## Appendix: Half-range and one-sigma nonuniformity of a bowl-shaped wafer map

### Problem

An oxide film is deposited from tetraethyl orthosilicate (TEOS) on a wafer of diameter 150 mm. An edge exclusion of 5 mm leaves a mapped disc of radius $R$ = 70 mm, on which the thickness is assumed to follow

$$h(r)=h_0\left(1+a\,\frac{r^2}{R^2}\right),\qquad 0\le r\le R,$$

with $a>-1$ and $a\ne0$. The illustrative readings are $h_0$ = 500 nm at the centre and $h_R$ = 530 nm at $r=R$.

Let $\bar h$ and $\sigma$ be the mean and standard deviation with equal weight for equal area, and let $\Delta=(h_{\max}-h_{\min})/2$ be the half-range. The nonuniformities are defined as $U_\sigma=\sigma/\bar h$ and $U_\Delta=\Delta/\bar h$.

(a) Find $U_\sigma$, $U_\Delta$ and their ratio.

(b) For a limit $L$ = 2 %, decide whether the film passes under each definition, and find the largest allowed $h_R$ at fixed $h_0$.

(c) Find $\Delta/\sigma$ when the film is instead sampled continuously and uniformly along a diameter.

### Solution

**(a)** Put $u=r^2/R^2$. An annulus holds the area fraction $2\pi r\,dr/(\pi R^2)=du$, so $u$ is uniformly distributed on $[0,1]$. With $h=h_0(1+au)$,

$$\bar h=h_0\int_0^1(1+au)\,du=h_0\left(1+\frac a2\right),$$

$$\sigma^2=h_0^2a^2\int_0^1\left(u-\frac12\right)^2du=\frac{h_0^2a^2}{12}.$$

The thickness is monotonic in $u$, so its extremes lie at $r=0$ and $r=R$, and $\Delta=h_0|a|/2$. Therefore

$$U_\sigma=\frac{|a|}{\sqrt{12}\,(1+a/2)},\qquad U_\Delta=\frac{|a|}{2\,(1+a/2)},$$

$$\boxed{\frac{U_\Delta}{U_\sigma}=\frac{\Delta}{\sigma}=\sqrt3}$$

The ratio contains neither $h_0$, $a$ nor $R$. For a parabolic profile sampled uniformly in area, it thus holds for a bowl ($a>0$) and for a dome ($a<0$), whatever the width of the edge exclusion.

The readings give $a=h_R/h_0-1$ = 0.060, and hence $\bar h$ = 515 nm, $\sigma$ = 8.66 nm and $\Delta$ = 15 nm. Then

- $U_\sigma$ = (8.66 nm)/(515 nm) = 1.68 %,
- $U_\Delta$ = (15 nm)/(515 nm) = 2.91 %,

and their ratio is 1.73.

**(b)** Since $U_\sigma<L<U_\Delta$, the film passes the one-sigma limit and fails the half-range limit.

For a bowl, $U_\Delta=(h_R-h_0)/(h_R+h_0)$. The condition $U_\Delta\le c$, with $0<c<1$, is then equivalent to

$$h_R\le h_0\,\frac{1+c}{1-c}.$$

The half-range limit sets $c=L$ and allows $h_R$ up to 520.4 nm. By part (a), the one-sigma limit sets $c=\sqrt3\,L$ and allows $h_R$ up to 535.9 nm.

Both nonuniformities rise almost linearly with the rim thickness $h_R$, plotted here at fixed $h_0$ = 500 nm, but $U_\Delta$ is always $\sqrt3$ times $U_\sigma$ and reaches the limit $L$ = 2 % first. Between the two marked crossings, at 520.4 nm and 535.9 nm, a film passes the one-sigma limit and fails the half-range limit. The reading $h_R$ = 530 nm lies in this interval.

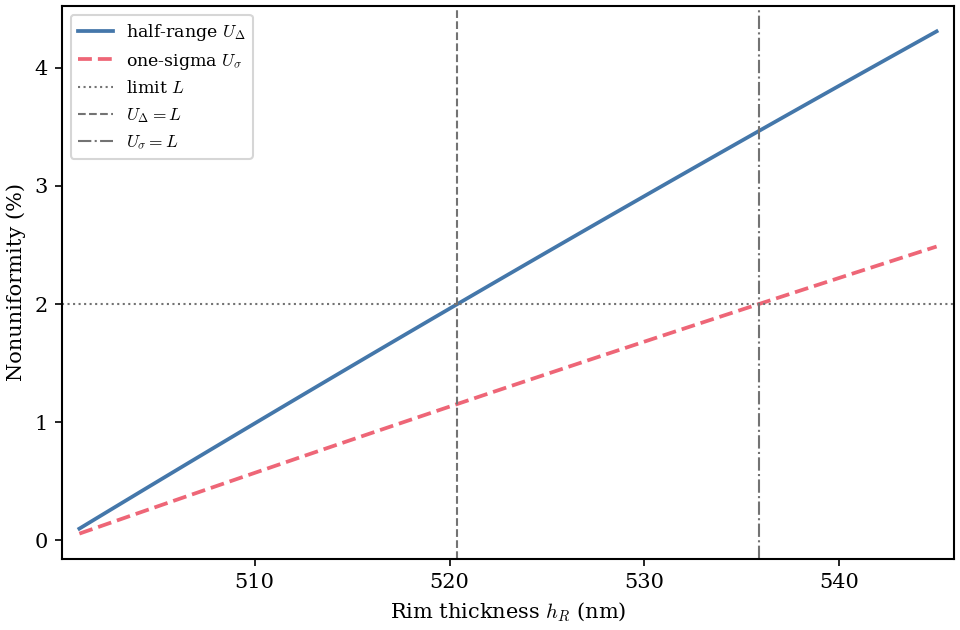

**(c)** Along a diameter, $x=r/R$ is uniformly distributed on $[0,1]$, so that $\langle x^2\rangle=1/3$ and $\langle x^4\rangle=1/5$. The mean and variance of the line scan are

$$\bar h_{\rm line}=h_0\left(1+\frac a3\right),\qquad \sigma_{\rm line}^2=h_0^2a^2\left(\frac15-\frac19\right)=\frac{4h_0^2a^2}{45}.$$

These give $\bar h_{\rm line}$ = 510 nm and $\sigma_{\rm line}$ = 8.94 nm. The scan includes the centre and the rim of the mapped disc, so $\Delta$ is unchanged and

$$\frac{\Delta}{\sigma_{\rm line}}=\frac{3\sqrt5}{4},$$

which equals 1.68, against 1.73 for area sampling of the same film. The conversion factor between the two nonuniformities therefore depends on how the map is weighted.